\section*{WHAM for two-dimensional umbrella windows: from histograms to a free-energy surface}

\subsection*{The problem}

Let $r_1$ and $r_2$ be the O--H distances across two hydrogen bonds of a water trimer. Four biased simulations, called windows, supply histograms of $(r_1,r_2)$. From them we infer the unbiased free-energy surface, three parameters that describe it, and the errors of both, by the weighted histogram analysis method (WHAM).

We use a lattice model in which each distance takes three values, $r_\alpha=r_c+z_\alpha\Delta$ with $z_\alpha=-1,0,1$, $r_c=2.0$~\AA{} and $\Delta=0.2$~\AA. The nine pairs $(z_1,z_2)$ are the bins $s$. A bin has the unbiased probability $p_s>0$ and the free energy $F_s=-\beta^{-1}\ln p_s$, where $\beta=1/k_BT$ and $T=200$~K. Any geometric weight of the distances is included in $p_s$. Window $i$ adds the bias
\begin{equation}
V_i(s)=\frac{k}{2}\left[\bigl(r_1-r_1^{(i)}\bigr)^2+\bigl(r_2-r_2^{(i)}\bigr)^2\right],
\end{equation}
with $k=0.5$~eV/\AA$^2$. The centres of windows 1 to 4 lie at $(z_1,z_2)=(-1,-1)$, $(-1,1)$, $(1,-1)$ and $(1,1)$. On the lattice each bias has a single value in each bin.

The surface is assumed to have the form
\begin{equation}\label{eq:model}
F(r_1,r_2)=\frac{\kappa}{2}\left[(r_1-r_0)^2+(r_2-r_0)^2\right]+J(r_1-r_0)(r_2-r_0)+\text{const}.
\end{equation}
The unknowns are the stiffness $\kappa$, the coupling $J$ and the preferred distance $r_0$.

\subsection*{The data}

The table lists the number $n_{is}$ of frames of window $i$ found in bin $s$, the total $N_i$, and the statistical inefficiency $g_i$ defined in the next section. The values were made for this exercise and are rounded to whole numbers, so everything inferred from them describes the lattice model.

\begin{center}
\begin{tabular}{crrrrrr}
\hline
$s$ & $z_1$ & $z_2$ & $n_{1s}$ & $n_{2s}$ & $n_{3s}$ & $n_{4s}$\\
\hline
1 & $-1$ & $-1$ & 19578 & 2913 & 3233 & 497\\
2 & $-1$ & 0 & 10341 & 17429 & 1536 & 2099\\
3 & $-1$ & 1 & 486 & 7631 & 96 & 857\\
4 & 0 & $-1$ & 10791 & 1776 & 16859 & 2529\\
5 & 0 & 0 & 7471 & 12008 & 12758 & 17099\\
6 & 0 & 1 & 371 & 6911 & 751 & 9025\\
7 & 1 & $-1$ & 462 & 49 & 7101 & 1047\\
8 & 1 & 0 & 459 & 786 & 7221 & 9335\\
9 & 1 & 1 & 41 & 497 & 445 & 7512\\
\hline
$N_i$ & & & 50000 & 50000 & 50000 & 50000\\
$g_i$ & & & 5 & 8 & 10 & 20\\
\hline
\end{tabular}
\end{center}

\subsection*{Statistical premises}

The windows are independent of one another and each is in equilibrium. The quantities $T$, $V_i$, $N_i$ and $g_i$ are taken as known without error. Window $i$ then visits bin $s$ with probability
\begin{equation}\label{eq:q}
q_{is}=p_s\,b_{is}\,e^{a_i},\qquad b_{is}=e^{-\beta V_i(s)},\qquad e^{-a_i}=\sum_s p_s b_{is},
\end{equation}
and $f_i=a_i/\beta$ is the free energy of the window.

The indicator of a bin equals 1 when a frame lies in that bin and 0 otherwise. Within one frame the indicators have the covariance matrix $(C_i)_{st}=q_{is}\delta_{st}-q_{is}q_{it}$. We assume that at a lag of $\tau$ frames the covariance is $\rho_i(\tau)C_i$, with one function $\rho_i$ for all bins, and that the run is much longer than the range of $\rho_i$. Summing over pairs of frames gives
\begin{equation}\label{eq:cov}
\mathrm{Cov}(n_{is},n_{it})=g_iN_i\,(C_i)_{st},\qquad g_i=1+2\sum_{\tau\ge1}\rho_i(\tau).
\end{equation}
The scaled counts $n_{is}/g_i$ therefore have the mean and covariance of $M_i=N_i/g_i$ independent draws. We adopt the multinomial log-likelihood of such draws,
\begin{equation}\label{eq:like}
\ell=\sum_{i,s}\frac{n_{is}}{g_i}\ln q_{is}=\sum_s m_sx_s+\sum_iM_ia_i+\text{const},
\end{equation}
where $x_s=\ln p_s$ and $m_s=\sum_i n_{is}/g_i$. We require $m_s>0$ in every bin, which the table satisfies.

\subsection*{The WHAM equations}

Equation~\eqref{eq:q} gives $\partial a_i/\partial x_s=-q_{is}$. Setting $\partial\ell/\partial x_s=0$ thus equates the observed and expected pooled counts,
\begin{equation}\label{eq:score}
m_s=\sum_iM_i\,q_{is}.
\end{equation}
Inserting $q_{is}$ and solving for $p_s$ gives the WHAM equations,
\begin{equation}\label{eq:wham}
p_s=\frac{\sum_i n_{is}/g_i}{\sum_i (N_i/g_i)\,e^{\beta[f_i-V_i(s)]}},\qquad
e^{-\beta f_i}=\sum_s p_s\,e^{-\beta V_i(s)}.
\end{equation}
They are unchanged when a constant $c$ is added to every $f_i$ and every $p_s$ is multiplied by $e^{-\beta c}$. We drop the normalisation of $p_s$, set $f_1=0$, and report the differences $f_i-f_1$ and $F_s-F_5$, which do not depend on $c$.

\subsection*{Existence and uniqueness}

Treat the $a_i$ as free variables and define the share of window $i$ in bin $s$,
\begin{equation}
w_{is}=\frac{M_ib_{is}e^{a_i}}{\sum_jM_jb_{js}e^{a_j}},\qquad \sum_iw_{is}=1.
\end{equation}
The first WHAM equation says $M_iq_{is}=m_sw_{is}$, and the second becomes $\sum_sm_sw_{is}=M_i$. Inserting the first into the last form of Eq.~\eqref{eq:like} gives, up to a constant,
\begin{equation}
\Phi(a)=\sum_iM_ia_i-\sum_sm_s\ln\sum_jM_jb_{js}e^{a_j},\qquad
\frac{\partial\Phi}{\partial a_i}=M_i-\sum_sm_sw_{is}.
\end{equation}
The solutions of Eq.~\eqref{eq:wham} are therefore the stationary points of $\Phi$. A second differentiation gives
\begin{equation}
L_{ij}\equiv-\frac{\partial^2\Phi}{\partial a_i\partial a_j}=\delta_{ij}\sum_lO_{il}-O_{ij},\qquad
O_{ij}=\sum_sm_sw_{is}w_{js},
\end{equation}
where $O_{ij}$ measures the overlap of windows $i$ and $j$. For any vector $v$,
\begin{equation}
v^{T}Lv=\frac12\sum_{i,j}O_{ij}(v_i-v_j)^2\ge0,
\end{equation}
so $\Phi$ is concave. Finite biases make every $O_{ij}$ positive, and $\Phi$ is then strictly concave once $a_1$ is fixed.

To show that a maximum exists, keep in each logarithm the term with the largest $a_j$, called $a_{\max}$. Since $\sum_sm_s=\sum_iM_i$, this gives $\Phi\le-\sum_iM_i(a_{\max}-a_i)+\text{const}$, which tends to $-\infty$ when any difference of the $a_i$ grows without bound. The WHAM equations thus have one solution, up to the common constant. This proof holds however small the overlaps are; their size enters the errors derived below.

Let $L^-$ be the matrix obtained by deleting the row and column of window 1, inverting, and restoring that row and column as zeros. Newton's method is then $a\leftarrow a+L^-\nabla\Phi$. All four windows have the same $N_i$ and the same bias in bin 5, so Eq.~\eqref{eq:q} supplies the starting values $a_i=\ln(n_{i5}/n_{15})$. Three Newton steps give the solution used in the tables below.

\subsection*{How the errors of the counts carry through}

We work to first order in the fluctuations of the counts and evaluate all matrices at the solution. Every quoted error is one standard deviation.

\paragraph{The surface.} A change of the $x_s$ changes the window probabilities by $\delta q_{is}=\sum_t(C_i)_{st}\,\delta x_t$. Linearising Eq.~\eqref{eq:score} gives
\begin{equation}\label{eq:H}
\delta m=H\,\delta x,\qquad H=\sum_iM_iC_i.
\end{equation}
By Eq.~\eqref{eq:cov}, the covariance of $\delta m$ is $\sum_ig_iN_iC_i/g_i^2$, which is the same matrix $H$. The form $v^THv$ is a sum of variances of $v_s$ in the four windows, so the null space of $H$ consists of the constant vectors. Define $H^-$ like $L^-$, with bin 5 as the deleted index. Then $\delta(x_s-x_5)=(H^-\delta m)_s$, and $H^-HH^-=H^-$ gives
\begin{equation}\label{eq:errF}
\mathrm{Cov}(F_s-F_5,\,F_t-F_5)=(k_BT)^2\,(H^-)_{st}.
\end{equation}

\paragraph{The window free energies.} Let $W$ and $Q$ be the matrices with entries $w_{is}$ and $q_{is}$, and let $D=\mathrm{diag}(M_i)$. Linearising $\sum_sm_sw_{is}=M_i$ gives $L\,\delta a=-W\delta m$. At the solution we have $L=D-O$, $H=\mathrm{diag}(m_s)-Q^TDQ$ and $WQ^T=OD^{-1}$. The covariance of $W\delta m$ is therefore
\begin{equation}
WHW^T=O-OD^{-1}O=L-LD^{-1}L.
\end{equation}
A vector $v$ whose entries sum to zero satisfies $LL^-v=v$, so the variance of $v^Ta$ is $v^TL^-v-v^TD^{-1}v$. For the difference between window $i\ne1$ and window 1,
\begin{equation}\label{eq:errf}
\mathrm{Var}(f_i-f_1)=(k_BT)^2\left[(L^-)_{ii}-\frac1{M_i}-\frac1{M_1}\right].
\end{equation}
For a calculation with two windows the bracket is $1/O_{12}-1/M_1-1/M_2$. It diverges as $O_{12}\to0$ at fixed $M_1$ and $M_2$, so a unique solution can still have an arbitrarily large error.

\paragraph{Why the weights are $1/g_i$.} Suppose the histograms are pooled with other positive weights $\lambda_i$, so that Eq.~\eqref{eq:score} is replaced by $\sum_i\lambda_i(n_{is}-N_iq_{is})=0$. With bin 5 deleted from all matrices, the same linearisation gives the covariance $A^{-1}BA^{-1}$ for $x_s-x_5$, where $A=\sum_i\lambda_iN_iC_i$ and $B=\sum_i\lambda_i^2g_iN_iC_i$. The block matrix
\begin{equation}
\begin{pmatrix}B&A\\A&H\end{pmatrix}=\sum_iN_i\begin{pmatrix}\lambda_i^2g_i&\lambda_i\\\lambda_i&1/g_i\end{pmatrix}\otimes C_i
\end{equation}
is positive semidefinite, because each $2\times2$ factor has a positive diagonal and zero determinant. Its Schur complement $B-AH^{-1}A$ is then positive semidefinite, and so is $A^{-1}BA^{-1}-H^{-1}$. This difference vanishes for $\lambda_i=1/g_i$. Among these weightings, Eq.~\eqref{eq:wham} therefore gives every free-energy difference its minimum variance.

\subsection*{The inferred surface}

Equations~\eqref{eq:wham} and \eqref{eq:errf} give the window free energies.

\begin{center}
\begin{tabular}{ccc}
\hline
$i$ & $f_i-f_1$ (meV) & $O_{1i}$\\
\hline
2 & $8.42\pm0.17$ & 2020\\
3 & $8.35\pm0.17$ & 1707\\
4 & $13.65\pm0.25$ & 447\\
\hline
\end{tabular}
\end{center}

Of these three windows, window 4 has the smallest overlap with window 1 and the largest error. The bin free energies follow from Eqs.~\eqref{eq:wham} and \eqref{eq:errF}; the last column is the fit of the next section.

\begin{center}
\begin{tabular}{ccc}
\hline
$s$ & $F_s-F_5$ (meV) & fit (meV)\\
\hline
1 & $3.68\pm0.38$ & 3.65\\
2 & $4.44\pm0.37$ & 4.25\\
3 & $28.30\pm0.60$ & 28.74\\
4 & $4.11\pm0.38$ & 4.25\\
5 & 0 (reference) & 0\\
6 & $20.22\pm0.53$ & 19.66\\
7 & $29.29\pm0.66$ & 28.74\\
8 & $19.31\pm0.54$ & 19.66\\
9 & $34.29\pm0.85$ & 34.47\\
\hline
\end{tabular}
\end{center}

Pooling the raw counts, $\lambda_i=1$, would raise the error in bin 9 to 0.89~meV. The errors of different bins are correlated: the correlation coefficient of bins 8 and 9 is 0.17. The fit therefore uses the full matrix $H$ as its weight.

\subsection*{The inferred parameters}

Put $y_s=\beta(F_s-F_5)$. In the lattice coordinates Eq.~\eqref{eq:model} is linear in three new parameters,
\begin{equation}
y_s=\theta_1(z_1+z_2)+\theta_2\,\frac{z_1^2+z_2^2}{2}+\theta_3\,z_1z_2\equiv(X\theta)_s,
\end{equation}
from which the original ones follow as
\begin{equation}
\kappa=\frac{k_BT}{\Delta^2}\,\theta_2,\qquad J=\frac{k_BT}{\Delta^2}\,\theta_3,\qquad r_0=r_c-\frac{\Delta\,\theta_1}{\theta_2+\theta_3}.
\end{equation}
Minimising $\chi^2=(y-X\theta)^TH(y-X\theta)$ gives
\begin{equation}
\theta=\Gamma X^THy,\qquad \Gamma=(X^THX)^{-1}.
\end{equation}
The inverse exists because no nonzero combination of the three columns of $X$ is constant on the lattice. Equation~\eqref{eq:H} gives $H\,\delta y=-\delta m$, so $\delta\theta=-\Gamma X^T\delta m$, and the covariance of $\theta$ is $\Gamma X^THX\Gamma=\Gamma$. The errors of $\kappa$ and $J$ are $\sqrt{\Gamma_{22}}$ and $\sqrt{\Gamma_{33}}$ times $k_BT/\Delta^2$. For $r_0$ the chain rule gives
\begin{equation}
\mathrm{Var}(r_0)=\Delta^2\,u^T\Gamma u,\qquad
u=\frac{1}{(\theta_2+\theta_3)^2}\bigl(-\theta_2-\theta_3,\ \theta_1,\ \theta_1\bigr)^T.
\end{equation}
The data yield
\begin{equation}
\begin{aligned}
\kappa&=(0.598\pm0.009)\ \text{eV/\AA}^2,\\
J&=(-0.121\pm0.007)\ \text{eV/\AA}^2,\\
r_0&=(1.9192\pm0.0017)\ \text{\AA}.
\end{aligned}
\end{equation}

Eight free-energy differences have been fitted with three parameters. If Eq.~\eqref{eq:model} holds, $\chi^2$ has the mean 5 and, for Gaussian errors, the standard deviation $\sqrt{10}$. The fit gives $\chi^2=4.5$, within one standard deviation of that mean.

Since $\kappa>|J|$, the point $r_1=r_2=r_0$ is the minimum of the fitted surface. At fixed $r_1$ that surface is lowest at $r_2=r_0-(J/\kappa)(r_1-r_0)$. The coupling is negative by more than five standard deviations, so lengthening one hydrogen bond of the model lengthens the preferred distance of the other, by a fraction 0.20 of the displacement.

The first distance, written as $z_1=(r_1-r_c)/\Delta$, varies continuously in the figure, which shows cuts through the fitted surface at $z_2=-1$, 0 and 1 together with the nine WHAM values of $F_s-F_5$ at $T=200$~K. The three parabolas have the same curvature and pass close to the points. Because $J$ is negative, their minimum moves to larger $z_1$, by 0.20 for each unit step in $z_2$.

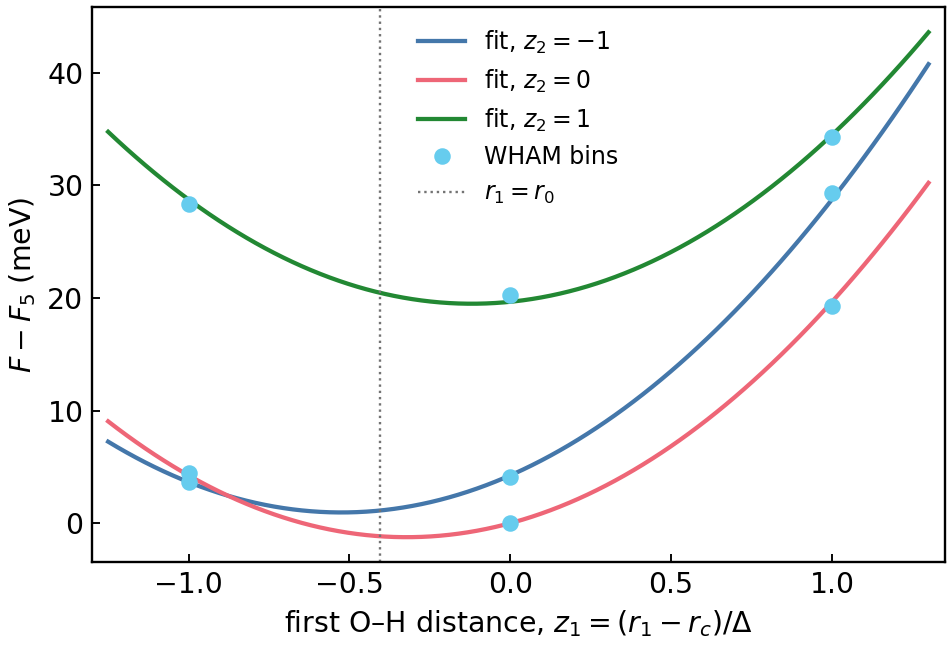

If every $g_i$ is multiplied by a common factor $\gamma$, then $m_s$, $M_i$ and $H$ are all divided by $\gamma$. The inferred $F_s$, $f_i$, $\kappa$, $J$ and $r_0$ stay the same, every error is multiplied by $\sqrt\gamma$, and $\chi^2$ is divided by $\gamma$.